\section*{Unattainability of absolute zero and the Nernst theorem}

\subsection*{Statement}

Let a system have equilibrium states labelled by the temperature $T$ and one external parameter $X$, and let $X_1$ and $X_2$ be two values of $X$. Under premises (P1)--(P5) below, the following two statements are equivalent.

\textbf{Nernst theorem (N).} The entropy has the same zero-temperature limit at both parameter values:
\begin{equation}
S(0,X_1)=S(0,X_2). \label{eq:N}
\end{equation}

\textbf{Unattainability (U).} No adiabatic process that starts at a temperature $T_1$ with $0<T_1\le T_m$ and changes the parameter from $X_1$ to $X_2$, or from $X_2$ to $X_1$, ends at $T=0$.

Two further results are proved.

\textbf{Repeated cooling.} If both entropies follow power laws with a common exponent, $S(T,X_i)=a_iT^n$ with $n>0$ and $0<a_1<a_2$, a reversible adiabatic step from $X_1$ to $X_2$ multiplies the temperature by $(a_1/a_2)^{1/n}$. After any finite number of steps the temperature is positive.

\textbf{Superconductor.} For a type I superconductor that is magnetised adiabatically, (N) is equivalent to a critical-field curve $H_c(T)$ with zero slope at $T=0$.

\subsection*{Premises and conventions}

\begin{itemize}
\item[(P1)] For $i=1,2$ the limit $S(0,X_i)=\lim_{T\to0}S(T,X_i)$ is finite. A state at $T=0$ means this limit.
\item[(P2)] At fixed $X_i$ and $0<T\le T_m$ the heat capacity $C_i=T(\partial S/\partial T)_{X_i}$ is positive, $C_i/T$ is integrable down to $T=0$, and no latent heat occurs.
\item[(P3)] The second law holds, including for end states at $T=0$: the entropy of a system does not decrease in an adiabatic process, and it stays constant in a reversible one.
\item[(P4)] If two states at $X_1$ and $X_2$ have equal entropy, a reversible adiabatic process leads from either one to the other.
\item[(P5)] If $S(0,X_1)\neq S(0,X_2)$, the branch with the lower zero-temperature entropy reaches the higher of the two values at some temperature not above $T_m$.
\end{itemize}

The implication from (N) to (U) uses (P1)--(P3). The converse uses (P1), (P2), (P4) and (P5). Premise (P5) is satisfied whenever the two branches meet at $T_m$, that is, when $S(T_m,X_1)=S(T_m,X_2)$: the lower branch then rises to the common value, which by (P2) lies above both zero-temperature entropies.

\subsection*{Proof of the equivalence}

Integrating $(\partial S/\partial T)_{X_i}=C_i/T$ from $0$ to $T$ gives, by (P1) and (P2),
\begin{equation}
S(T,X_i)=S(0,X_i)+\int_0^{T}\frac{C_i(T')}{T'}\,dT'. \label{eq:S}
\end{equation}
The integral is positive for $T>0$, continuous in $T$ and strictly increasing.

\textbf{(N) implies (U).} Suppose that an adiabatic process leads from $(T_1,X_1)$, with $0<T_1\le T_m$, to $(0,X_2)$. By (P3) the final entropy is at least the initial one, so that
\begin{equation}
S(0,X_2)-S(0,X_1)\ \ge\ \int_0^{T_1}\frac{C_1(T)}{T}\,dT\ >\ 0. \label{eq:need}
\end{equation}
For a reversible process the first relation is an equality. Equation \eqref{eq:need} contradicts \eqref{eq:N}. Exchanging the labels 1 and 2 excludes the opposite direction. Hence (U) follows, for reversible and irreversible processes alike.

\textbf{(U) implies (N).} Suppose first that $S(0,X_2)>S(0,X_1)$. By (P5) and the continuity of the integral in \eqref{eq:S}, there is a temperature $T_1$ with $0<T_1\le T_m$ and
\begin{equation}
\int_0^{T_1}\frac{C_1(T)}{T}\,dT=S(0,X_2)-S(0,X_1). \label{eq:ivt}
\end{equation}
Then $S(T_1,X_1)=S(0,X_2)$, and by (P4) a reversible adiabatic process leads from $(T_1,X_1)$ to $(0,X_2)$. This contradicts (U). Unattainability from $X_1$ to $X_2$ therefore gives
\begin{equation}
S(0,X_2)\le S(0,X_1). \label{eq:one}
\end{equation}
The same argument with the labels exchanged shows that unattainability from $X_2$ to $X_1$ gives $S(0,X_1)\le S(0,X_2)$. The two inequalities together are \eqref{eq:N}. Each direction supplies one inequality, which is why (U) has to cover both. $\square$

\subsection*{Repeated cooling steps}

A cooling cycle consists of an adiabatic step from $X_1$ to $X_2$, followed by an isothermal return to $X_1$ in contact with a body at the temperature just reached. The isothermal part leaves $T$ unchanged. If (N) holds and the start lies in $0<T\le T_m$, each cooling step ends at a positive temperature. By induction, a finite number of such cycles does not reach $T=0$.

For power laws, choose the zero of entropy so that $S(0,X_1)=S(0,X_2)=0$, and write $S(T,X_i)=a_iT^{n_i}$ with $a_i>0$ and $n_i>0$. A reversible step from $T$ to $T'$ obeys $a_2T'^{\,n_2}=a_1T^{n_1}$, hence
\begin{equation}
T'=b\,T^{p},\qquad b=\left(\frac{a_1}{a_2}\right)^{1/n_2},\qquad p=\frac{n_1}{n_2}. \label{eq:step}
\end{equation}

\textbf{Equal exponents.} For $n_1=n_2=n$ one has $p=1$, and $k$ steps from $T_0$ give
\begin{equation}
T_k=\left(\frac{a_1}{a_2}\right)^{k/n}T_0 . \label{eq:geom}
\end{equation}
With $a_1<a_2$ this is a decreasing geometric sequence of positive temperatures.

\textbf{Larger exponent on the starting branch.} For $p>1$ the map \eqref{eq:step} has the positive fixed point $T_*=b^{-1/(p-1)}$. Dividing $T'=bT^p$ by $T_*=bT_*^{\,p}$ gives $T'/T_*=(T/T_*)^p$, and repetition gives
\begin{equation}
\frac{T_k}{T_*}=\left(\frac{T_0}{T_*}\right)^{p^k}. \label{eq:tower}
\end{equation}
The step cools if $T_0<T_*$. Taking logarithms twice, the number of steps needed to reach a temperature $\tau<T_0$ or lower satisfies
\begin{equation}
k\ \ge\ \frac{1}{\ln p}\,\ln\frac{\ln(T_*/\tau)}{\ln(T_*/T_0)} . \label{eq:count}
\end{equation}
The right-hand side grows without bound as $\tau\to0$. The descent is faster than geometric, yet it takes infinitely many steps to reach zero.

\subsection*{Adiabatic magnetisation of a superconductor}

\textbf{Premises of the model.} A long cylinder of a type I superconductor lies parallel to a uniform field $H$, so that demagnetising effects are left out. The superconducting phase expels the field, and the normal phase has no magnetic moment. The molar volume $V$ is constant, and interfaces between the phases contribute no entropy. The field changes slowly enough for the process to be reversible. All extensive quantities refer to one mole of atoms. The critical field $H_c(T)$ falls from $H_0=H_c(0)>0$ to zero at $T_c$.

\textbf{Entropy difference.} The molar Gibbs energy obeys $dG=-S\,dT-\mu_0m\,dH$, where $m$ is the molar magnetic moment. In the superconducting phase $m=-VH$; in the normal phase $m=0$. Integration over $H$ gives
\begin{equation}
G_s(T,H)=G_s(T,0)+\tfrac12\mu_0VH^2,\qquad G_n(T,H)=G_n(T,0). \label{eq:G}
\end{equation}
Since the added term does not depend on $T$, neither $S_s$ nor $S_n$ depends on $H$. The phases coexist where their Gibbs energies agree, so $G_n(T,0)-G_s(T,0)=\tfrac12\mu_0VH_c^2$. Differentiating with respect to $T$ and changing the sign yields
\begin{equation}
S_n-S_s=-\mu_0V\,H_c\,\frac{dH_c}{dT}. \label{eq:CC}
\end{equation}

Take $X=H$, with $X_1=0$ and $X_2=H_2>H_0$. At $X_1$ the metal is superconducting below $T_c$; at $X_2$ it is normal down to $T=0$. Because $V$ and $H_0$ are positive, the limit $T\to0$ of \eqref{eq:CC} shows that (N) holds if and only if $dH_c/dT\to0$.

\textbf{A curve that violates (N).} Let $H_c=H_0(1-T/T_c)$. Then \eqref{eq:CC} gives
\begin{equation}
S_n-S_s=\sigma\left(1-\frac{T}{T_c}\right),\qquad \sigma=\frac{\mu_0VH_0^2}{T_c}. \label{eq:bad}
\end{equation}
Take $S_s=\kappa T$ with $\kappa>\sigma/T_c$, which makes both heat capacities positive. The superconductor at $T=\sigma/\kappa<T_c$ has the entropy $\sigma=S_n(0)$. A reversible magnetisation from there would end at $T=0$. This is the process that the converse proof constructs from a violation of (N).

\textbf{A curve that obeys (N).} Now let
\begin{equation}
H_c=H_0\left(1-\frac{T^2}{T_c^2}\right),\qquad S_n=\gamma T+\ell T^3, \label{eq:model}
\end{equation}
where $\gamma T$ is the electronic and $\ell T^3$ the lattice entropy. Equation \eqref{eq:CC} becomes
\begin{equation}
S_n-S_s=\frac{2\mu_0VH_0^2}{T_c^2}\,T\left(1-\frac{T^2}{T_c^2}\right). \label{eq:diff}
\end{equation}
As a further premise, $S_s$ has no term linear in $T$. This fixes $\gamma=2\mu_0VH_0^2/T_c^2$, and therefore
\begin{equation}
S_s=sT^3,\qquad s=\ell+\frac{\gamma}{T_c^2}. \label{eq:Ss}
\end{equation}
The heat capacities $C_s=3sT^3$ and $C_n=\gamma T+3\ell T^3$ are positive, and the branches meet at $T_m=T_c$. Thus (P1), (P2) and (P5) hold.

\textbf{Lattice coefficient.} In the Debye model with Debye temperature $\Theta$, the entropy of the vibrations is
\begin{equation}
S_{\mathrm{lat}}=9R\left(\frac{T}{\Theta}\right)^3\int_0^{\Theta/T}x^2\left[\frac{x}{e^x-1}-\ln(1-e^{-x})\right]dx. \label{eq:debye}
\end{equation}
For $T\ll\Theta$ the upper limit is replaced by infinity. The first term integrates to $\pi^4/15$. Integration by parts turns the second into one third of the first, $\pi^4/45$. The sum is $4\pi^4/45$, so
\begin{equation}
\ell=\frac{4\pi^4R}{5\,\Theta^3}. \label{eq:ell}
\end{equation}

\textbf{The reversible path.} Start in the superconducting phase at $T<T_c$ and $H=0$. Raising $H$ to $H_c(T)$ leaves the temperature unchanged, since $S_s$ does not depend on $H$. Then a normal fraction $w$ forms. At an intermediate temperature $\theta$, constancy of entropy requires
\begin{equation}
(1-w)S_s(\theta)+wS_n(\theta)=S_s(T). \label{eq:mix}
\end{equation}
Differentiation gives
\begin{equation}
\frac{d\theta}{dw}=-\frac{S_n-S_s}{(1-w)\,dS_s/d\theta+w\,dS_n/d\theta}<0, \label{eq:slope}
\end{equation}
because $S_n>S_s$ below $T_c$ and both entropies increase with temperature. The metal cools while the field follows $H_c(\theta)$ upwards. At $w=1$ it is normal at a temperature $T'<T$, and raising $H$ further to $H_2$ changes nothing in $T'$.

\textbf{Final temperature.} The condition $S_n(T')=S_s(T)$ reads
\begin{equation}
\gamma T'+\ell T'^{\,3}=sT^3. \label{eq:cubic}
\end{equation}
Put $T'=2\sqrt{\gamma/(3\ell)}\,\sinh\varphi$ and use $3\sinh\varphi+4\sinh^3\varphi=\sinh3\varphi$. The left-hand side becomes $\tfrac23\gamma\sqrt{\gamma/(3\ell)}\,\sinh3\varphi$, and solving for $\varphi$ gives
\begin{equation}
T'=2\sqrt{\frac{\gamma}{3\ell}}\;\sinh\!\left[\frac13\,\operatorname{arsinh}\!\left(\frac{3sT^3}{2\gamma}\sqrt{\frac{3\ell}{\gamma}}\right)\right]. \label{eq:final}
\end{equation}
The left-hand side of \eqref{eq:cubic} increases with $T'$, so this is the one real root. Dropping the positive term $\ell T'^{\,3}$ gives an upper bound, and replacing $T'^{\,2}$ by the larger $T^2$ in that term gives a lower bound:
\begin{equation}
\frac{sT^3}{\gamma+\ell T^2}<T'<\frac{sT^3}{\gamma}. \label{eq:bounds}
\end{equation}
The lower bound is positive for every $T>0$: the step cools, but it does not reach zero. The upper bound is the map \eqref{eq:step} with $p=3$ and $b=s/\gamma$.

\subsection*{Numerical illustration: a model of superconducting lead}

The lattice is described by the compiled Debye temperature of fcc Pb, $\Theta=$ 105 K (listed by Wikipedia). The electronic coefficient $\gamma=$ 3 mJ/(mol\,K$^2$) and the transition temperature $T_c=$ 7 K are assumed parameters. The results below are therefore those of the model.

Equations \eqref{eq:ell} and \eqref{eq:Ss} give $\ell=$ 0.560 mJ/(mol\,K$^4$) and $s=$ 0.621 mJ/(mol\,K$^4$). The cylinder starts superconducting at $T_0=$ 2 K. Three reversible magnetisations follow from \eqref{eq:final}:

\begin{center}
\begin{tabular}{cccc}
Step & Start (K) & Entropy (mJ/(mol\,K)) & End (K) \\ \hline
1 & 2 & 4.97 & 1.27 \\
2 & 1.27 & 1.28 & 0.413 \\
3 & 0.413 & 0.0437 & 0.0146
\end{tabular}
\end{center}

Between steps, the field is removed isothermally in contact with a body at the temperature just reached. The metal then gives off the heat
\begin{equation}
Q=T(S_n-S_s)=\gamma T^2\left(1-\frac{T^2}{T_c^2}\right), \label{eq:Q}
\end{equation}
which is 4.69 mJ/mol after the first step.

The three reversible magnetisations lead at constant entropy from the superconducting branch $S_s$ to the normal branch $S_n$, both plotted here against temperature for $\Theta=$ 105 K, $\gamma=$ 3 mJ/(mol\,K$^2$) and $T_c=$ 7 K. On the logarithmic temperature axis the branches move apart towards low temperature, so each step lowers the temperature by a larger factor than the one before. Each step nevertheless ends on the normal branch at a positive temperature.

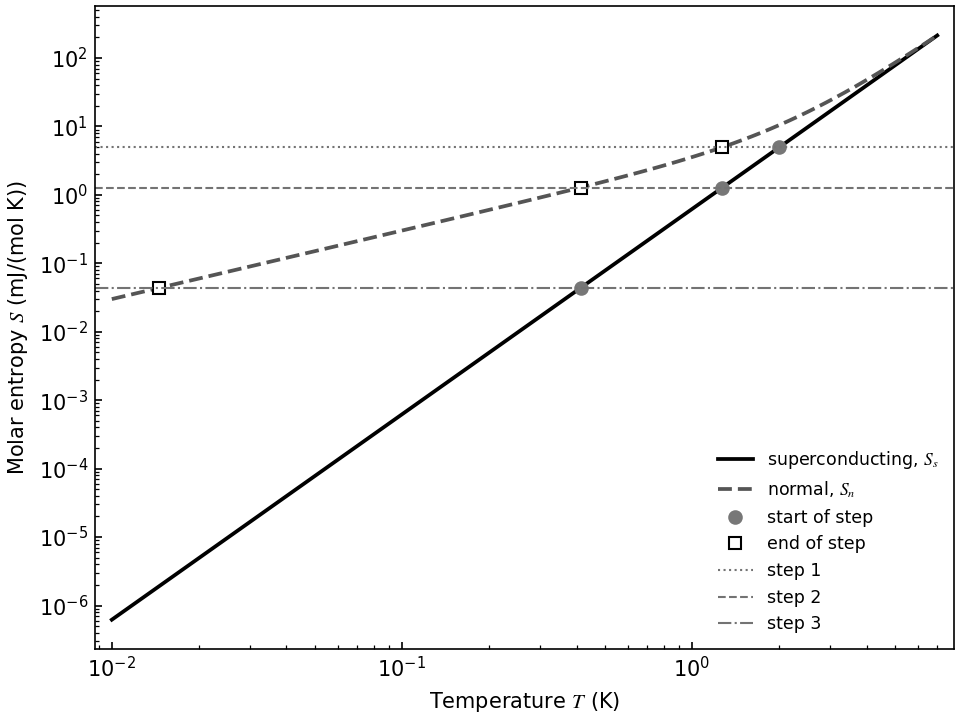

The ratio of final to initial temperature falls from 0.636 in the first step to 0.0353 in the third, so the steps do not share a constant factor. The third step still ends at a positive temperature, 14.6 mK. By \eqref{eq:bounds} the same holds after every further step: in this model absolute zero is approached through an infinite sequence of magnetisations and is not reached by a finite one.